# Anisotropic exchange as a rotated Heisenberg coupling

Two electrons sit in neighbouring dots, and an electron that tunnels between them has its spin rotated. The five problems below derive the resulting exchange coupling and evaluate it for a model Si-MOS double dot.

**Conventions and premises**

- Dot 1 is centred at $x=0$ and dot 2 at $x=d>0$. Motion along $x$ is the only orbital motion kept.
- Spin operators are dimensionless, $\mathbf S=\boldsymbol\sigma/2$. A positive $J$ is an energy that favours the singlet.
- The one-electron Hamiltonian is
$$H=\frac{p^2}{2m}+V(x)+\alpha\,p\,(\mathbf n\cdot\boldsymbol\sigma),$$
with $p=-i\hbar\,d/dx$, a unit vector $\mathbf n$ and a spin-orbit velocity $\alpha>0$. The spin-orbit length is $l_{so}=\hbar/(m\alpha)$.
- There is no magnetic field. Each dot contributes one orbital in one valley state, the two orbital energies are equal, and the tunnelling without spin-orbit coupling is a real number $-t$.

## Problem 1: Remove the spin-orbit term

Find a position-dependent spin rotation $W(x)$ that turns $H$ into a Hamiltonian without spin. Through what angle does it turn a spin between $x=0$ and $x=d$?

**Solution.** Since $(\mathbf n\cdot\boldsymbol\sigma)^2=1$, completing the square gives
$$H=\frac{(p+m\alpha\,\mathbf n\cdot\boldsymbol\sigma)^2}{2m}+V(x)-\frac{m\alpha^2}{2}.$$
Take
$$W(x)=e^{-i(x/l_{so})\,\mathbf n\cdot\boldsymbol\sigma}.$$
Differentiating $W$ yields $W^\dagger pW=p-m\alpha\,\mathbf n\cdot\boldsymbol\sigma$, because $\hbar/l_{so}=m\alpha$. The potential commutes with $W$, so
$$W^\dagger HW=\frac{p^2}{2m}+V(x)-\frac{m\alpha^2}{2}.$$
The spin has dropped out. A right-handed rotation by $\theta$ about $\mathbf n$ is $e^{-i\theta\,\mathbf n\cdot\boldsymbol\sigma/2}$, hence $\theta=2x/l_{so}$. Between the dot centres the angle is
$$g=\frac{2d}{l_{so}}.$$

## Problem 2: Find the tunnelling matrix

Let $\varphi_1,\varphi_2$ be real orthonormal orbitals of the spinless Hamiltonian $H_0=p^2/2m+V$, centred on the two dots, with $\langle\varphi_2|H_0|\varphi_1\rangle=-t$. Write the tunnelling element between spin states defined at the dot centres.

**Solution.** With $x_1=0$ and $x_2=d$, define the local states
$$|j,\chi\rangle=W(x-x_j)\,\varphi_j(x)\,\chi .$$
At $x=x_j$ the rotation $W(x-x_j)$ is the identity, so $\chi$ is the spinor at the dot centre. The operators $\mathbf S_1,\mathbf S_2$ below act on these local spinors.

All factors of $W$ share the axis $\mathbf n$, so $W(x)=W(x-x_j)W(x_j)$. Therefore
$$|1,\chi\rangle=W\varphi_1\chi,\qquad |2,\chi'\rangle=W\varphi_2R^\dagger\chi',$$
with
$$R=W(d)=\cos\frac g2-i\sin\frac g2\,\mathbf n\cdot\boldsymbol\sigma .$$
By Problem 1, and because the constant $-m\alpha^2/2$ vanishes between orthogonal orbitals,
$$\langle2,\chi'|H|1,\chi\rangle=-t\,\chi'^\dagger R\,\chi .$$
An electron going from dot 1 to dot 2 has its local spin rotated by $g$ about $\mathbf n$.

## Problem 3: Derive the exchange in the co-rotated frame

Double occupation of either dot costs an energy $U\gg t$. Find the coupling of two singly occupied dots to second order in $t$, using the spinors that $W$ leaves behind.

**Solution.** The repulsion depends on positions and commutes with the rotation $W$ of each electron. In the co-rotated frame the problem is therefore a two-site Hubbard model with spin-independent tunnelling $-t$. Call its spin operators $\mathbf T_1,\mathbf T_2$.

- **Triplets.** The Pauli principle forbids two electrons with a symmetric spin state in one orbital. The triplets do not couple to double occupation, and their energy stays at zero.
- **Singlet.** The state $(|\!\uparrow\downarrow\rangle-|\!\downarrow\uparrow\rangle)/\sqrt2$ couples to each of the two doubly occupied states with an element of magnitude $\sqrt2\,t$. Its energy shifts by
$$-2\times\frac{(\sqrt2\,t)^2}{U}=-\frac{4t^2}{U}.$$

The operator $\mathbf T_1\cdot\mathbf T_2-\tfrac14$ equals $-1$ on the singlet and $0$ on the triplets. Hence
$$H_{\rm eff}=J\left(\mathbf T_1\cdot\mathbf T_2-\tfrac14\right),\qquad J=\frac{4t^2}{U}.$$

## Problem 4: Return to the local spins

Express $H_{\rm eff}$ through $\mathbf S_1$ and $\mathbf S_2$.

**Solution.** In dot 1 the two frames coincide, so $\mathbf T_1=\mathbf S_1$. In dot 2 a co-rotated spinor $s$ corresponds to the local spinor $Rs$. An operator acting on $s$ must therefore be conjugated:
$$\mathbf T_2=R\,\mathbf S_2R^\dagger,\qquad R=e^{-ig\,\mathbf n\cdot\mathbf S_2}.$$
The spin commutators give $[\mathbf n\cdot\mathbf S_2,\mathbf S_2]=-i\,\mathbf n\times\mathbf S_2$, so
$$\frac{d\mathbf T_2}{dg}=-\mathbf n\times\mathbf T_2,\qquad \mathbf T_2(g=0)=\mathbf S_2 .$$
This equation describes a rotation of the vector by $-g$ about $\mathbf n$:
$$\mathbf T_2=\cos g\,\mathbf S_2-\sin g\,\mathbf n\times\mathbf S_2+(1-\cos g)\,\mathbf n\,(\mathbf n\cdot\mathbf S_2).$$
Take the scalar product with $\mathbf S_1$ and use $\mathbf S_1\cdot(\mathbf n\times\mathbf S_2)=-\mathbf n\cdot(\mathbf S_1\times\mathbf S_2)$. Up to the constant $-J/4$,
$$\boxed{H_{\rm eff}=J\big[\cos g\,\mathbf S_1\cdot\mathbf S_2+\sin g\,\mathbf n\cdot(\mathbf S_1\times\mathbf S_2)+(1-\cos g)(\mathbf n\cdot\mathbf S_1)(\mathbf n\cdot\mathbf S_2)\big]}$$

The three terms are an isotropic, an antisymmetric (Dzyaloshinskii–Moriya) and a symmetric anisotropic coupling. Replacing $\mathbf n$ by $-\mathbf n$ in the one-electron Hamiltonian reverses the sign of the antisymmetric term and leaves the other two unchanged. The plus sign in the box thus belongs to the term $+\alpha p\,(\mathbf n\cdot\boldsymbol\sigma)$ with dot 2 at positive $x$.

The antisymmetric coefficient is larger than the symmetric anisotropic one for rotation angles between 0 and $\pi/2$, and smaller from there up to $\pi$. The figure shows both together with the isotropic coefficient, all divided by $J$, as functions of $g$. At $g=\pi/2$, where the two anisotropic curves cross, the isotropic coefficient passes through zero and changes sign.

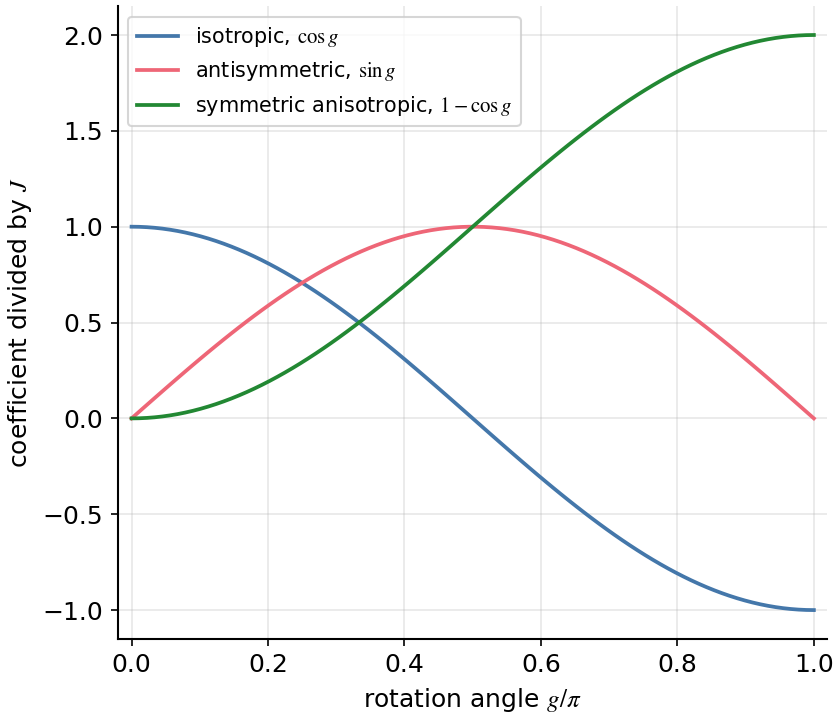

**Spectrum and ground state.** The rotation $R$ is unitary, so the levels of $H_{\rm eff}$, with the constant $-J/4$ included, are $-J,0,0,0$ for every $g$. At zero field the anisotropy changes the states and leaves the energies alone. With spins quantised along $\mathbf n$, rotating the second spin of the singlet gives the ground state
$$|G\rangle=\frac{e^{ig/2}|\!\uparrow\downarrow\rangle-e^{-ig/2}|\!\downarrow\uparrow\rangle}{\sqrt2}=\cos\frac g2\,|S\rangle+i\sin\frac g2\,|T_0\rangle .$$
A measurement that separates local singlet from local triplets finds a triplet in this state with probability $P_T=\sin^2(g/2)$.

## Problem 5: Apply the result to a Si-MOS double dot

Two dots under a gate oxide are $d=$ 60 nm apart. The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| effective mass $m$ | 0.2 $m_e$ |
| spin-orbit velocity $\alpha$ | 100 m/s |
| tunnelling $t$ | 0.02 meV |
| double-occupation energy $U$ | 4 meV |

Find the rotation angle, the three exchange coefficients and the triplet probability in the ground state.

**Solution.** The spin-orbit length is
$l_{so}=\hbar/(m\alpha)=$ 5.79 µm,
and the rotation angle is
$g=2d/l_{so}=$ 0.0207 rad, or 1.19°.

The exchange energy $J=4t^2/U$ is 4.00 × 10⁻⁴ meV, which corresponds to $J/h=$ 96.7 MHz. Diagonalising all six two-electron states with the same inputs gives a singlet–triplet gap that is smaller than $4t^2/U$ by the fraction 1.0 × 10⁻⁴.

The coefficients in the boxed Hamiltonian, divided by $h$, are:

| Coupling | Coefficient | Frequency |
|---|---|---|
| isotropic | $J\cos g$ | 96.7 MHz |
| antisymmetric | $J\sin g$ | 2.00 MHz |
| symmetric anisotropic | $J(1-\cos g)$ | 20.8 kHz |

The triplet probability is $P_T=\sin^2(g/2)=$ 1.07 × 10⁻⁴.

To leading order in $g$ the antisymmetric coefficient is $Jg$ and the symmetric anisotropic one is $Jg^2/2$. For these inputs the antisymmetric term is therefore the larger of the two anisotropic couplings. At fixed $J$ and $l_{so}$, and within this leading order, doubling the dot spacing doubles the antisymmetric coefficient and quadruples the symmetric anisotropic one.

These numbers belong to the model double dot, since they rest on the assumed mass, spin-orbit velocity, tunnelling and double-occupation energy.